# Polaritons of a molecule that is not quite harmonic

Harmonic dipoles coupled to one cavity mode have polariton frequencies and a zero-point shift in closed form. This guide locates the harmonic assumption in that result, adds a quartic term to the molecular well, and derives the corrections for a model of the antisymmetric stretch of CO₂. At each **Predict**, write down an answer before you read on.

## 1. The harmonic result

Take $N$ identical molecules at fixed positions. Each has one coordinate $x_i$, a mass $m$ and a dipole $e^*x_i$ along the polarisation of a single lossless cavity mode of frequency $\omega_c$ and volume $V$. All molecules see the same field amplitude. They do not rotate, and they have no interaction other than that through the mode. In SI units, with $\lambda=1/\sqrt{\varepsilon_0V}$, the Hamiltonian in the dipole gauge is

$$H=\sum_{i=1}^N\left[\frac{p_i^2}{2m}+U(x_i)\right]+\frac{p_c^2}{2}+\frac12\Big(\omega_cq-\lambda e^*\sum_ix_i\Big)^2 .\tag{1}$$

Here $q$ and $p_c$ are the canonical variables of the mode. The last square contains both the bilinear coupling and the dipole self-energy. All frequencies are angular, and the temperature is zero. The zero-point shift $\Delta E$ is the ground-state energy of (1) minus its value at $\lambda=0$.

The assumption under study is $U(x)=\tfrac12m\omega_0^2x^2$. Every other premise above is kept throughout.

**Predict.** Of the $N+1$ coordinates, how many take part in the coupling?

Two do. Make an orthogonal transformation of the $\sqrt m\,x_i$ in which the first new coordinate is the bright one, $Q=\sqrt{m/N}\sum_ix_i$. The other $N-1$ coordinates are dark: they are absent from the coupling and keep the frequency $\omega_0$. The potential energy of $Q$ and $q$ is a quadratic form with the force matrix

$$K=\begin{pmatrix}\omega_0^2+\omega_p^2&-\omega_p\omega_c\\-\omega_p\omega_c&\omega_c^2\end{pmatrix},\qquad \omega_p^2=\frac{Ne^{*2}\lambda^2}{m}.$$

Setting $\det(K-\omega^2)=0$ gives

$$(\omega^2-\omega_0^2)(\omega^2-\omega_c^2)=\omega_p^2\omega^2 .\tag{2}$$

The determinant and trace of $K$ give $\omega_+\omega_-=\omega_0\omega_c$ and $\omega_+^2+\omega_-^2=\omega_0^2+\omega_c^2+\omega_p^2$. Adding and subtracting twice the product yields the sum $S$ and the difference $D$ of the polariton frequencies:

$$\omega_\pm=\frac{S\pm D}{2},\qquad S=\sqrt{(\omega_0+\omega_c)^2+\omega_p^2},\qquad D=\sqrt{(\omega_0-\omega_c)^2+\omega_p^2}.\tag{3}$$

At resonance the splitting is $D=\omega_p$. The dark modes cancel from the zero-point shift, which leaves

$$\Delta E_h=\frac\hbar2\,(S-\omega_0-\omega_c)\simeq\frac{\hbar\omega_p^2}{4(\omega_0+\omega_c)} .\tag{4}$$

The last form is the leading term for weak coupling, $\omega_p\ll\omega_0+\omega_c$. Since $\omega_p^2\propto N$ at fixed $V$, the shift per molecule is then independent of $N$.

## 2. Where the parabola was used

**Predict.** Which steps above break if $U$ contains a term in $x^4$?

The first is the separation of bright and dark coordinates. An orthogonal transformation preserves $\sum_ix_i^2$, but it does not preserve $\sum_ix_i^4$. For two molecules, with $y_\pm=(x_1\pm x_2)/\sqrt2$,

$$x_1^4+x_2^4=\tfrac12\left(y_+^4+6y_+^2y_-^2+y_-^4\right),$$

so the bright coordinate $y_+$ is coupled to the dark coordinate $y_-$.

The second is the use of one frequency per molecule. In a parabola, $x$ connects the ground state to the first excited level and to no other, which is why a single molecular frequency appears in (2). In another well the dipole can also reach higher levels.

Section 4 treats the mixed quartic terms at first order. Section 5 treats the higher levels, which enter at second order.

## 3. A quartic term and a better reference oscillator

Model the molecule as a linear, symmetric O–C–O unit with the O–O distance held fixed. Let $x$ be the displacement of the carbon atom from the midpoint of the oxygen atoms. Inversion sends $x$ to $-x$, so $U$ is even and the first term beyond the parabola is quartic:

$$U(x)=\tfrac12m\omega_0^2x^2+bx^4 .$$

We treat $b$ as an expansion parameter. The results below are terms of the perturbation series about the bottom of the well, and these terms are defined for either sign of $b$.

**Predict.** The quartic term moves the absorption line of the free molecule. Should the unperturbed oscillator have the frequency $\omega_0$ or the moved frequency?

Choose the moved frequency, so that a change of the line position is not counted as an effect of the cavity. Define $\Omega$ and a length $\sigma$ together by

$$\sigma^2=\frac{\hbar}{2m\Omega},\qquad \Omega^2=\omega_0^2+\frac{12b\sigma^2}{m}.$$

Substitution shows that

$$U=\tfrac12m\Omega^2x^2+W-3b\sigma^4,\qquad W=b\left(x^4-6\sigma^2x^2+3\sigma^4\right).\tag{5}$$

The constant cancels from $\Delta E$. In the oscillator of frequency $\Omega$ we have $x=\sigma(a+a^\dagger)$, so $\langle n|x^2|n\rangle=(2n+1)\sigma^2$ and $\langle n|x^4|n\rangle=(6n^2+6n+3)\sigma^4$. Therefore

$$\langle n|W|n\rangle=\tfrac12\hbar\chi\,n(n-1),\qquad \chi\equiv\frac{12b\sigma^4}{\hbar}.\tag{6}$$

Write $\omega_{n0}$ for the frequency of the transition $0\to n$ of the free molecule. By (6), $\omega_{10}=\Omega$ to first order, and the next step, $1\to2$, has the frequency $\Omega+\chi$. Thus $\chi$ is the anharmonicity, negative when the levels converge.

The definition of $\Omega$ now reads $\Omega^2=\omega_0^2+2\Omega\chi$, or $\Omega\simeq\omega_0+\chi$. Replacing $\omega_0$ by $\Omega$ changes the weak-coupling shift (4) by the fraction $-\chi/(\Omega+\omega_c)$. Anyone who puts the line position into (4) has already included this change. From here on, $K$, $S$, $D$, $\omega_\pm$ and $\Delta E_h$ are evaluated with the line position in place of $\omega_0$, and a correction means whatever remains.

## 4. First order in the anharmonicity

The perturbation is $\sum_iW(x_i)$, and its average is taken in the states of the coupled harmonic system. In the ground state each $x_i$ is a linear combination of independent Gaussian normal coordinates. It is therefore Gaussian, with some variance $v$, and $\langle x_i^4\rangle=3v^2$. Equation (5) gives

$$\langle W\rangle=b\left(3v^2-6\sigma^2v+3\sigma^4\right)=3b\,(v-\sigma^2)^2 .\tag{7}$$

The correction is quadratic in the change that the cavity makes to the variance of one molecule.

**Predict.** At fixed $\omega_p$, how does $v-\sigma^2$ depend on $N$?

It falls as $1/N$, because the bright coordinate carries the fraction $1/N$ of each molecule's motion. To find the coefficient, let $u_\pm$ be the $Q$ component of a normalised eigenvector of $K$. The Hellmann–Feynman theorem gives $u_\pm^2=\partial\omega_\pm^2/\partial\Omega^2$. Each polariton therefore contributes

$$\frac{\hbar u_\pm^2}{2\omega_\pm}=m\sigma^2r_\pm,\qquad r_\pm\equiv\frac{\partial\omega_\pm}{\partial\Omega}=\frac12\left(\frac{\Omega+\omega_c}{S}\pm\frac{\Omega-\omega_c}{D}\right)$$

to $\langle Q^2\rangle$. Since $x_i=Q/\sqrt{mN}$ plus dark coordinates, its contribution to $v$ is $s_\pm^2=\sigma^2r_\pm/N$. The dark modes contribute the unchanged amount $\sigma^2(1-1/N)$. Adding the three parts,

$$v=\sigma^2\left(1-\frac{1-\eta}{N}\right),\qquad \eta\equiv r_++r_-=\frac{\Omega+\omega_c}{S}.\tag{8}$$

Insert (8) in (7), multiply by $N$, and use $3b\sigma^4=\hbar\chi/4$. The first-order correction to the zero-point shift is

$$\delta E_1=\frac{\hbar\chi}{4N}\,(1-\eta)^2 .\tag{9}$$

No expansion in the coupling was needed for (9). At weak coupling $1-\eta\simeq\omega_p^2/[2(\Omega+\omega_c)^2]$, and division by (4) gives

$$\frac{\delta E_1}{\Delta E_h}\simeq\frac{\chi\,\omega_p^2}{4N(\Omega+\omega_c)^3}.\tag{10}$$

The combination $\omega_p^2/N=e^{*2}/(m\varepsilon_0V)$ is the squared coupling of a single molecule. Adding molecules to a given cavity therefore does not increase this relative correction.

**Predict.** At resonance, does the first-order term change the splitting, or does it move both polaritons together?

For $\omega_p>0$ the polaritons lie on either side of the dark modes. Because $W$ is even, it does not connect states of one quantum to states of two. Assume also $\omega_+<3\omega_-$, so that no state of three or more quanta is degenerate with a polariton. Nondegenerate perturbation theory then applies.

Split $x_i$ into the part belonging to the excited polariton and a Gaussian remainder of variance $v-s_\pm^2$. With one quantum in that polariton,

$$\langle x_i^2\rangle=v+2s_\pm^2,$$

$$\langle x_i^4\rangle=15s_\pm^4+18s_\pm^2(v-s_\pm^2)+3(v-s_\pm^2)^2=3v^2+12s_\pm^2v .$$

The average of $W$ thus exceeds its ground-state value by $12bs_\pm^2(v-\sigma^2)$. Summing over the molecules gives

$$\delta\omega_\pm=-\frac{\chi\,r_\pm(1-\eta)}{N}.\tag{11}$$

At resonance $r_+=r_-=\eta/2$. Both polaritons move by the same amount, and the splitting is unchanged at this order.

## 5. Second order: the overtone

Both (9) and (11) vanish as $N\to\infty$ at fixed $\omega_p$.

**Predict.** Does a large ensemble then obey the harmonic formulas, with the line position as its frequency?

It does not, because the higher levels of Section 2 have yet to appear. Let $x_{n0}=\langle n|x|0\rangle$ be a matrix element between eigenstates of the free anharmonic molecule, and define the oscillator strengths

$$f_n=\frac{2m\omega_{n0}|x_{n0}|^2}{\hbar},\qquad\sum_nf_n=1 .$$

The sum is the Thomas–Reiche–Kuhn rule, which holds for a kinetic energy $p^2/2m$ and a potential that depends on position alone. Any strength gained by an overtone is lost by the fundamental.

### The strength of the overtone

Parity removes the even levels. For the odd ones, take the matrix element of $[H_m,[H_m,x]]=\hbar^2U'(x)/m$, where $H_m$ is the Hamiltonian of the free molecule. With (5) this gives

$$m\left(\omega_{n0}^2-\Omega^2\right)x_{n0}=4b\,\langle n|x^3-3\sigma^2x|0\rangle .$$

The right side already contains $b$, so at first order it can be evaluated with harmonic states. For these, $(x^3-3\sigma^2x)|0\rangle=\sqrt6\,\sigma^3|3\rangle$. The one overtone with an amplitude of order $b$ is therefore $n=3$. Putting $\omega_{30}\simeq3\Omega$,

$$x_{30}=\frac{4\sqrt6\,b\sigma^3}{8m\Omega^2}=\frac{\sqrt6}{12}\,\frac{\chi}{\Omega}\,\sigma,\qquad f_3=\frac{3x_{30}^2}{\sigma^2}=\frac{\chi^2}{8\Omega^2}.\tag{12}$$

Higher overtones have amplitudes of order $b^2$ or beyond, and strengths of order $b^4$ or beyond. Through second order the sum rule gives $f_1=1-f_3$. Inside a term that already contains $f_3$, we may set $\Omega=\omega_{10}$ and $\omega_{30}=3\omega_{10}$.

### The zero-point shift

Now expand the ground-state energy of (1) to order $\lambda^2$, starting from the eigenstates of the anharmonic molecules. The self-energy contributes at first order. Its cross terms between molecules vanish because $\langle x_i\rangle=0$, and completeness gives $\langle x^2\rangle=\sum_n|x_{n0}|^2$.

The bilinear term $-\omega_cq\lambda e^*\sum_ix_i$ contributes at second order, through states with one photon and one excited molecule. The squared matrix element of $q$ between zero photons and one is $\hbar/(2\omega_c)$. The two contributions add to

$$\Delta E=\frac{N\lambda^2e^{*2}}{2}\sum_n|x_{n0}|^2\left(1-\frac{\omega_c}{\omega_{n0}+\omega_c}\right)=\frac{\hbar\omega_p^2}{4}\sum_n\frac{f_n}{\omega_{n0}+\omega_c}.\tag{13}$$

A single line with $f_1=1$ returns the weak-coupling form of (4). Equation (13) is proportional to $N$ for any even well, so at order $\lambda^2$ the shift per molecule stays independent of $N$ when the harmonic assumption is dropped.

**Predict.** Strength moves from $\omega_{10}$ to $3\omega_{10}$. Does $\Delta E$ rise or fall?

It falls, because the transferred strength meets a larger denominator. Inserting $f_1=1-f_3$ in (13) and comparing with (4) at the frequency $\omega_{10}$,

$$\frac{\delta E_2}{\Delta E_h}=-f_3\left(1-\frac{\omega_{10}+\omega_c}{3\omega_{10}+\omega_c}\right)=-\frac{2\omega_{10}}{3\omega_{10}+\omega_c}\,f_3 .\tag{14}$$

At resonance, $\omega_c=\omega_{10}$, this is $-f_3/2=-\chi^2/(16\omega_{10}^2)$. It contains no factor $1/N$ and does not depend on the sign of $\chi$.

### The polariton frequencies

Write $\xi=\omega_cq-\lambda e^*\sum_ix_i$. By (1), the mode obeys $\ddot q=-\omega_c\xi$, and each molecule feels the force $\lambda e^*\xi$. Take $N\to\infty$ at fixed $\omega_p$, so that this force falls as $N^{-1/2}$ for a given $\xi$. As the premise of this limit, let each molecule respond linearly to the mean force.

For mean values oscillating at frequency $\omega$, the mode equation and the Kramers–Heisenberg formula for linear response give

$$q=\frac{\omega_c}{\omega^2}\,\xi,\qquad x_i=\frac{\lambda e^*\xi}{m}\sum_n\frac{f_n}{\omega_{n0}^2-\omega^2}.$$

Put both into the definition of $\xi$ and cancel $\xi$:

$$\omega^2-\omega_c^2=\omega_p^2\omega^2\sum_n\frac{f_n}{\omega^2-\omega_{n0}^2}.\tag{15}$$

With one line this is (2). With the fundamental and the overtone, at resonance, multiplication by $\omega^2-\omega_{10}^2$ turns it into

$$(\omega^2-\omega_{10}^2)^2=\omega_p^2\omega^2\left[1-\frac{8f_3\,\omega_{10}^2}{9\omega_{10}^2-\omega^2}\right].$$

**Predict.** What does the bracket do to the rule $\omega_+-\omega_-=\omega_p$?

For $\omega_p\ll\omega_{10}$ both polaritons lie near $\omega_{10}$, where the bracket equals $1-f_3$. The equation is then (2) with $\omega_p^2$ replaced by $f_1\omega_p^2$. To first order in $f_3$ and leading order in $\omega_p/\omega_{10}$,

$$\omega_+-\omega_-=\omega_p\left(1-\frac{f_3}{2}\right)=\omega_p\left(1-\frac{\chi^2}{16\omega_{10}^2}\right).\tag{16}$$

The product rule changes too. Clearing the denominators in (15) gives a cubic in $\omega^2$ whose constant term does not contain $\omega_p$. Its three positive frequencies therefore satisfy $\omega_+\omega_-\omega_t=\omega_c\omega_{10}\omega_{30}$, where $\omega_t$ is the root near the overtone. Keeping the overtone pole in (15) gives $\omega_t^2-\omega_{30}^2\simeq\tfrac98f_3\omega_p^2$ at resonance. Hence $\omega_t/\omega_{30}\simeq1+f_3\omega_p^2/(16\omega_{10}^2)$, and

$$\omega_+\omega_-\simeq\omega_{10}\,\omega_c\left(1-\frac{f_3\,\omega_p^2}{16\,\omega_{10}^2}\right).\tag{17}$$

## 6. Sizes for the CO₂ model

Frequencies are quoted as wavenumbers, $\omega/(2\pi c)$, and energies are divided by $2\pi\hbar c$. The fundamental of the model is assumed to lie at 2350 cm⁻¹, and the cavity is tuned to it. With atomic masses of 12 amu for carbon and 16 amu for oxygen, the coordinate of Section 3 has the reduced mass $m=2m_{\rm O}m_{\rm C}/(2m_{\rm O}+m_{\rm C})$, which is 8.73 amu.

The remaining parameters are also assumed, so the results belong to this model of the gas:

- an effective charge along the polarisation of 1 times the elementary charge;
- a number density of 10²⁰ cm⁻³;
- a mode volume, filled by the gas, of 10⁻⁹ cm³;
- an anharmonicity $\chi$ of −25 cm⁻¹.

The mode then holds 1.00 × 10¹¹ molecules. The harmonic splitting $\omega_p$ is 23.7 cm⁻¹, or 0.0101 of the line frequency, so the conditions of weak coupling and $\omega_+<3\omega_-$ are met. Equation (4) gives a zero-point shift of 0.0300 cm⁻¹ for the whole ensemble, or 3.00 × 10⁻¹³ cm⁻¹ per molecule. By (12), the overtone strength $f_3$ is 1.4 × 10⁻⁵.

**Predict.** Which is larger here, the correction of first order in $\chi$ or the one of second order?

The second-order correction is larger. The table lists the leading term of each effect at resonance.

| Effect on the zero-point shift | Relative change | Value |
|---|---|---|
| Moving the line from $\omega_0$ to $\omega_{10}$, already included when the line position is used | $-\chi/(2\omega_{10})$ | 0.0053 |
| First-order remainder, (10) | $\chi\omega_p^2/(32N\omega_{10}^3)$ | −3.4 × 10⁻¹⁹ |
| Overtone, (14) | $-\chi^2/(16\omega_{10}^2)$ | −7.1 × 10⁻⁶ |

At fixed $\omega_p$, the last two entries have equal magnitude when $N$ takes the value

$$N_*=\frac{\omega_p^2}{2|\chi|\,\omega_{10}}.$$

In the model $N_*$ is 0.0048. This is below one, so at this splitting the overtone term is the larger for any number of molecules.

The overtone term (14) and the first-order remainder (10) are compared below in magnitude, as fractions of $\Delta E_h$, with $N$ varied at resonance and with $\omega_p$ and $\chi$ held at 23.7 cm⁻¹ and −25 cm⁻¹. The overtone term stays at 7.1 × 10⁻⁶, whereas the remainder starts from 3.4 × 10⁻⁸ for a single molecule and falls as $1/N$. At the vertical line, which marks the 1.00 × 10¹¹ molecules of the CO₂ model, the remainder is down to 3.4 × 10⁻¹⁹.

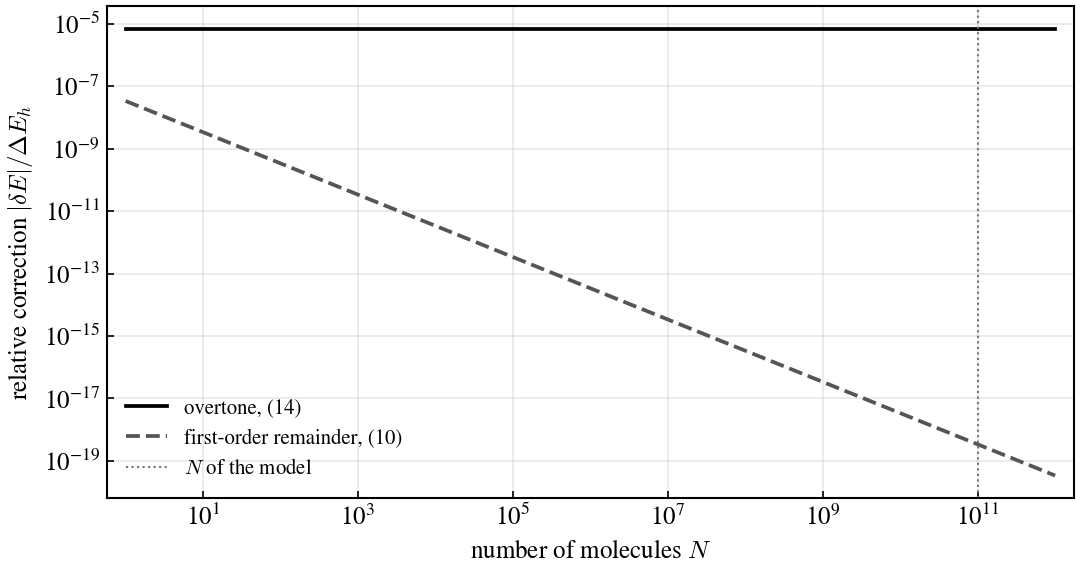

In absolute terms, the overtone lowers the zero-point shift of the ensemble by 2.1 × 10⁻⁷ cm⁻¹. By (16) it narrows the splitting by 1.7 × 10⁻⁴ cm⁻¹, and by (17) it lowers the product $\omega_+\omega_-$ by the fraction 9.0 × 10⁻¹¹. The first-order term (11) raises both polaritons by 1.6 × 10⁻¹⁵ cm⁻¹.

## 7. A last exercise

Consider a weakly coupled ensemble in the limit $N\to\infty$ at fixed $\omega_p$. Suppose you know the line position and the resonant splitting, but not $e^*$. You take the splitting to be $\omega_p$ and compute the zero-point shift from the closed form of (4), $\tfrac12\hbar(S-2\omega_{10})$, without expanding the square root.

**Predict.** Is your estimate too high or too low, and by how much?

It is too low. Work to first order in $f_3$, with its coefficient taken at leading order in $\omega_p/\omega_{10}$. By (16), the squared splitting is $\omega_p^2(1-f_3)$, so your estimate is $\Delta E_h(1-f_3)$. By (14), the shift is $\Delta E_h(1-f_3/2)$. Dividing one by the other,

$$\Delta E\simeq\frac\hbar2\left[\sqrt{4\omega_{10}^2+(\omega_+-\omega_-)^2}-2\omega_{10}\right]\left(1+\frac{\chi^2}{16\omega_{10}^2}\right).$$

The splitting measures the strength of the fundamental, whereas the sum (13) also collects a positive contribution from the overtone. The correction thus has the opposite sign to (14) and the same magnitude, which in the CO₂ model is the fraction 7.1 × 10⁻⁶ of the shift.